\section*{Transient current imbalance of two parallel MOSFETs}

\subsection*{Circuit, premises and result}

Two MOSFETs, $k=1,2$, share a drain node and a gate node. The source of device $k$ is connected by its own lead, of inductance $L_s$, to a junction $J$. A shared lead of inductance $L_c\ge 0$ runs from $J$ to the reference node, to which both the load circuit and the gate driver return. Each source lead therefore lies in the power loop and in the gate loop. The gate potential $v_G$, the source potentials $v_1$, $v_2$ and the junction potential $v_J$ are measured from the reference node. The current $i_k$ is positive from drain to source. Device 1 has the lower threshold, and we define
\begin{equation}
\Delta V_{th}=V_{th,2}-V_{th,1}>0,\qquad
\bar V_{th}=\frac{V_{th,1}+V_{th,2}}{2},\qquad
\Delta i=i_1-i_2 .
\end{equation}

The model has five premises.
\begin{itemize}
\item[P1.] The drive is stiff: an ideal voltage source holds both gates at the same prescribed potential $v_G(t)$.
\item[P2.] During the interval considered, both channels conduct and are in saturation, with constant thresholds and the same constant transconductance $g_m$:
\begin{equation}\label{eq:channel}
i_k=g_m\,(v_G-v_k-V_{th,k}).
\end{equation}
A channel whose gate--source voltage is below its threshold carries no current.
\item[P3.] The two source leads have the same constant inductance $L_s$. No lead has resistance or mutual inductance.
\item[P4.] The devices have no capacitances and no gate leakage, so each source lead carries the current of its channel.
\item[P5.] At $t=0$ the two currents have the same value $i_0\ge 0$.
\end{itemize}

Under these premises the current difference is
\begin{equation}\label{eq:result}
\Delta i(t)=g_m\,\Delta V_{th}\left[1-e^{-t/\tau}\right],\qquad \tau=g_mL_s ,
\end{equation}
and at short times it grows at a rate that does not contain $g_m$:
\begin{equation}\label{eq:short}
\Delta i(t)\simeq\frac{\Delta V_{th}}{L_s}\,t\qquad (t\ll\tau).
\end{equation}

\subsection*{Route 1: loop equations in the time domain}

This route removes everything that the devices share before any equation is solved. By P3 and P4 the voltage across lead $k$ is $v_k-v_J=L_s\,di_k/dt$. By Eq.~\eqref{eq:channel} the gate--source voltage is $V_{th,k}+i_k/g_m$. Kirchhoff's voltage law along the path from the gate through source $k$ to $J$ then reads
\begin{equation}\label{eq:loop}
v_G-v_J=V_{th,k}+\frac{i_k}{g_m}+L_s\frac{di_k}{dt},\qquad k=1,2 .
\end{equation}
By P1 the left side is the same for both devices. Subtracting the equation for $k=2$ from that for $k=1$ removes it and leaves a closed equation for the difference:
\begin{equation}\label{eq:diff}
L_s\frac{d\Delta i}{dt}+\frac{\Delta i}{g_m}=\Delta V_{th}.
\end{equation}
Multiplication by the integrating factor $e^{t/\tau}/L_s$, with $\tau=g_mL_s$, turns the left side into a derivative:
\begin{equation}
\frac{d}{dt}\left(e^{t/\tau}\Delta i\right)=\frac{\Delta V_{th}}{L_s}\,e^{t/\tau}.
\end{equation}
Integrating from $0$ to $t$ and using $\tau/L_s=g_m$ gives
\begin{equation}\label{eq:general}
\Delta i(t)=\Delta i(0)\,e^{-t/\tau}+g_m\,\Delta V_{th}\left[1-e^{-t/\tau}\right].
\end{equation}
P5 sets $\Delta i(0)=0$, and Eq.~\eqref{eq:result} follows.

The short-time law follows from the source potentials. Equation~\eqref{eq:channel} gives
\begin{equation}
v_1-v_2=\Delta V_{th}-\frac{\Delta i}{g_m}.
\end{equation}
While the currents are equal, the whole threshold mismatch appears as a difference between the voltages across the two leads, whatever the value of $g_m$. The current slopes then differ by $\Delta V_{th}/L_s$. As $\Delta i$ grows, the channels take up the part $\Delta i/g_m$ of the mismatch, and less remains to drive the leads.

This argument also bounds the error of Eq.~\eqref{eq:short}. Since $\Delta i\ge 0$, Eq.~\eqref{eq:diff} gives $d\Delta i/dt\le\Delta V_{th}/L_s$, hence $\Delta i\le\Delta V_{th}t/L_s$. Putting this upper bound back into Eq.~\eqref{eq:diff} gives $d\Delta i/dt\ge(\Delta V_{th}/L_s)(1-t/\tau)$. A second integration yields
\begin{equation}\label{eq:bounds}
\frac{\Delta V_{th}\,t}{L_s}\left(1-\frac{t}{2\tau}\right)\le\Delta i(t)\le\frac{\Delta V_{th}\,t}{L_s}.
\end{equation}
The imbalance thus falls short of the linear law by a fraction of at most $t/(2\tau)$.

\subsection*{Route 2: nodal analysis in the Laplace domain}

This route solves the whole network from Kirchhoff's current law and forms the difference at the end. We use the transform $F(s)=\int_0^\infty f(t)\,e^{-st}\,dt$. Let $V_G$, $V_k$ and $V_J$ be the transforms of the potentials, and let $I_k$ be the transform of the increment $i_k-i_0$. By P5 the increments start from zero, so the leads act on them as admittances without initial-value sources:
\begin{equation}
Y=\frac{1}{sL_s},\qquad Y_c=\frac{1}{sL_c}.
\end{equation}
We take $L_c>0$ here and obtain $L_c=0$ as a limit. The transform of Eq.~\eqref{eq:channel} is $I_k=g_m(U_k-V_k)$, where
\begin{equation}\label{eq:drive}
U_{1,2}=U\pm\frac{\Delta V_{th}}{2s},\qquad
U=V_G-\frac{\bar V_{th}+i_0/g_m}{s}.
\end{equation}
The upper sign belongs to device 1 throughout.

At source $k$ the channel current equals the lead current, $g_m(U_k-V_k)=Y(V_k-V_J)$. At $J$ the two lead currents add up to $Y_cV_J$. These three conditions form the nodal system
\begin{equation}\label{eq:nodal}
\begin{pmatrix}
g_m+Y & 0 & -Y\\
0 & g_m+Y & -Y\\
-Y & -Y & 2Y+Y_c
\end{pmatrix}
\begin{pmatrix}V_1\\ V_2\\ V_J\end{pmatrix}
=
\begin{pmatrix}g_mU_1\\ g_mU_2\\ 0\end{pmatrix}.
\end{equation}
The first two rows give $V_k=(g_mU_k+YV_J)/(g_m+Y)$. Inserting these into the third row, with $U_1+U_2=2U$, gives
\begin{equation}
\left[2g_mY+(g_m+Y)Y_c\right]V_J=2g_mY\,U .
\end{equation}
After multiplication by $s^2L_sL_c$ this becomes
\begin{equation}\label{eq:junction}
V_J=\frac{2s\,g_mL_c}{1+s\tau_c}\,U,\qquad \tau_c=g_m(L_s+2L_c).
\end{equation}
The lead currents are $I_k=Y(V_k-V_J)=g_m(U_k-V_J)/(1+s\tau)$. Equation~\eqref{eq:junction} implies $U-V_J=U(1+s\tau)/(1+s\tau_c)$, so that
\begin{equation}\label{eq:currents}
I_{1,2}=\frac{g_mU}{1+s\tau_c}\pm\frac{g_m\,\Delta V_{th}}{2s\,(1+s\tau)} .
\end{equation}
The drive and the shared lead appear in the first term, which is the same for both devices. The transform of $\Delta i$ is therefore
\begin{equation}\label{eq:transform}
\Delta I(s)=I_1-I_2=\frac{\Delta V_{th}}{L_s}\,\frac{1}{s\,(s+1/\tau)} .
\end{equation}

This function has simple poles at $s=0$ and $s=-1/\tau$ and decays as $s^{-2}$. For $t>0$, Jordan's lemma lets us close the inversion contour to the left, and the residue theorem gives
\begin{equation}
\Delta i(t)=\sum_{\mathrm{poles}}\mathrm{Res}\left[\Delta I(s)\,e^{st}\right]
=\frac{\Delta V_{th}\,\tau}{L_s}-\frac{\Delta V_{th}\,\tau}{L_s}\,e^{-t/\tau}.
\end{equation}
With $\tau/L_s=g_m$ this is Eq.~\eqref{eq:result}.

Short times correspond to large $s$. For $|s|>1/\tau$, Eq.~\eqref{eq:transform} expands in a convergent geometric series in $1/s$, which can be inverted term by term with $s^{-n-2}\to t^{n+1}/(n+1)!$:
\begin{equation}\label{eq:series}
\Delta I=\frac{\Delta V_{th}}{L_s}\sum_{n=0}^{\infty}\frac{(-1/\tau)^n}{s^{n+2}},\qquad
\Delta i=\frac{\Delta V_{th}}{L_s}\sum_{n=0}^{\infty}\frac{(-1/\tau)^n\,t^{n+1}}{(n+1)!}.
\end{equation}
The term $n=0$ is Eq.~\eqref{eq:short}. The transconductance first enters through the next term, $-\Delta V_{th}t^2/(2g_mL_s^2)$.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both rest on P1--P5, so their agreement checks the algebra within one model, and Eq.~\eqref{eq:result} holds for as long as both channels obey Eq.~\eqref{eq:channel}. Both need the equality of the branches to separate the difference from the sum. To see this, give the leads the inductances $L_s\mp\delta L/2$ and the channels the reciprocal transconductances $1/g_m\mp\delta r/2$. Subtracting the loop equations then gives
\begin{equation}\label{eq:unequal}
L_s\frac{d\Delta i}{dt}+\frac{\Delta i}{g_m}
=\Delta V_{th}+\frac{\delta L}{2}\,\frac{d(i_1+i_2)}{dt}+\frac{\delta r}{2}\,(i_1+i_2).
\end{equation}
The total current drives the difference through the last two terms, which P2 and P3 set to zero.

\paragraph{Route 1.}
The subtraction needs the two branches to see the same voltage $v_G-v_J$, and it never uses the law of the shared lead. Route 1 therefore holds for any gate waveform and for any element between $J$ and the reference node, linear or not. It does not determine the separate currents, so it takes the conduction of both channels as given.

P5 enters at the last step, and Eq.~\eqref{eq:general} covers an unequal start. A gate ramp produces such a start. Take $L_c=0$ and let $v_G$ rise linearly from $V_{th,1}$ to $V_{th,2}$ in a time $t_d$, during which device 1 conducts and device 2 does not. Put $t=0$ at the end of this interval. Integrating Eq.~\eqref{eq:loop} for device 1 from zero current gives
\begin{equation}\label{eq:ramp}
\Delta i(0)=\int_0^{t_d}\frac{\Delta V_{th}\,u}{L_s\,t_d}\,e^{-(t_d-u)/\tau}\,du
=g_m\,\Delta V_{th}\left[1-\frac{\tau}{t_d}\left(1-e^{-t_d/\tau}\right)\right].
\end{equation}
This head start tends to zero with $t_d$, so P5 is recovered for a gate step.

\paragraph{Route 2.}
The transform needs the whole network, including the shared lead, to be linear and time invariant. It also needs a drive that has a transform, for which a piecewise continuous $v_G$ of exponential order suffices. The linear equations are continued to all $t>0$; since they are causal, this does not alter the solution in the interval where P2 holds. P5 enters at the first step, when the initial-value sources are dropped.

With these stronger assumptions Route 2 yields each current, so the conduction premise can be checked. Let the gate step at $t=0$ from below both thresholds to $V_{on}$, with $i_0=0$, and write $V_{ov}=V_{on}-\bar V_{th}$. Then $U=V_{ov}/s$, and the residues of Eq.~\eqref{eq:currents} give
\begin{equation}\label{eq:step}
i_{1,2}(t)=g_mV_{ov}\left[1-e^{-t/\tau_c}\right]\pm\frac{g_m\,\Delta V_{th}}{2}\left[1-e^{-t/\tau}\right].
\end{equation}
Because $1-e^{-x}$ is concave and $\tau\le\tau_c$, we have $1-e^{-t/\tau_c}\ge(\tau/\tau_c)(1-e^{-t/\tau})$. Both currents are therefore positive for $t>0$ if
\begin{equation}\label{eq:conduct}
V_{ov}>\frac{\Delta V_{th}}{2}\,\frac{\tau_c}{\tau}.
\end{equation}

\subsection*{A model pair of SiC MOSFETs}

Take two SiC MOSFETs with $\Delta V_{th}=$ 0.5~V and $L_s=$ 5~nH. The initial growth rate of the imbalance is 0.100~A/ns. The remaining parameters are assumed, and the results that use them belong to the model: $g_m=$ 10~S, $V_{th,1}=$ 3~V, $V_{on}=$ 15~V, $L_c=$ 2~nH and a load current $I_L=$ 60~A. We take both devices to stay saturated until their total current reaches $I_L$, and end the calculation there.

These values give $\tau=$ 50~ns, $\tau_c=$ 90~ns and $g_m\Delta V_{th}=$ 5~A. The overdrive $V_{ov}=$ 11.75~V exceeds the 0.450~V required by Eq.~\eqref{eq:conduct}. The table evaluates Eq.~\eqref{eq:result} for this transconductance and for two other assumed values, at times before the load current is reached.

\begin{center}
\begin{tabular}{ccccc}
\hline
$g_m$ (S) & $\tau$ (ns) & \multicolumn{3}{c}{$\Delta i$ (A) at}\\
 & & 1~ns & 5~ns & 20~ns\\
\hline
5 & 25 & 0.0980 & 0.453 & 1.38\\
10 & 50 & 0.0990 & 0.476 & 1.65\\
20 & 100 & 0.0995 & 0.488 & 1.81\\
\hline
\multicolumn{2}{c}{$\Delta V_{th}t/L_s$} & 0.100 & 0.500 & 2\\
\hline
\end{tabular}
\end{center}

At 1~ns the largest shortfall from the linear law is 1.97\%, within the bound of 2\% from Eq.~\eqref{eq:bounds}.

How long does the imbalance stay independent of the transconductance? The plot compares Eq.~\eqref{eq:result} for $g_m=$ 5, 10 and 20~S with the linear law of Eq.~\eqref{eq:short}, at fixed $\Delta V_{th}=$ 0.5~V and $L_s=$ 5~nH. All three curves start with the slope 0.100~A/ns and nearly coincide for the first few nanoseconds; they then bend away below the line, and the smaller $\tau=g_mL_s$ is, the sooner they do so.

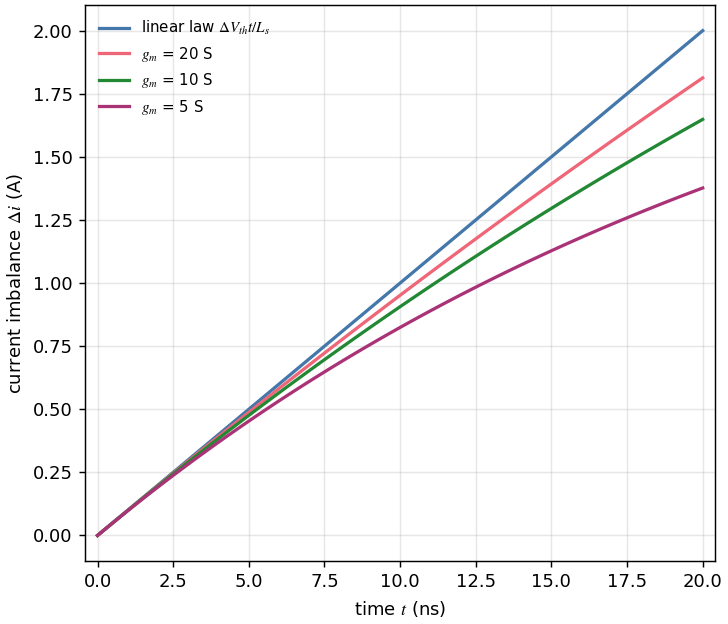

By Eq.~\eqref{eq:step} the total current is $2g_mV_{ov}(1-e^{-t/\tau_c})$. For $I_L<2g_mV_{ov}$ it reaches the load current at
\begin{equation}
t_L=-\tau_c\ln\left(1-\frac{I_L}{2g_mV_{ov}}\right),
\end{equation}
and the imbalance at that moment is
\begin{equation}\label{eq:load}
\Delta i(t_L)=g_m\,\Delta V_{th}\left[1-\left(1-\frac{I_L}{2g_mV_{ov}}\right)^{1+2L_c/L_s}\right].
\end{equation}
For $g_m=$ 10~S we find $t_L=$ 26.5~ns and $\Delta i(t_L)=$ 2.06~A, with the devices carrying 31.0~A and 29.0~A. For $L_c=0$, Eq.~\eqref{eq:load} reduces to $\Delta V_{th}I_L/(2V_{ov})$, here 1.28~A. The shared lead leaves the curve $\Delta i(t)$ unchanged, but it delays $t_L$ and so raises the imbalance reached at the load current.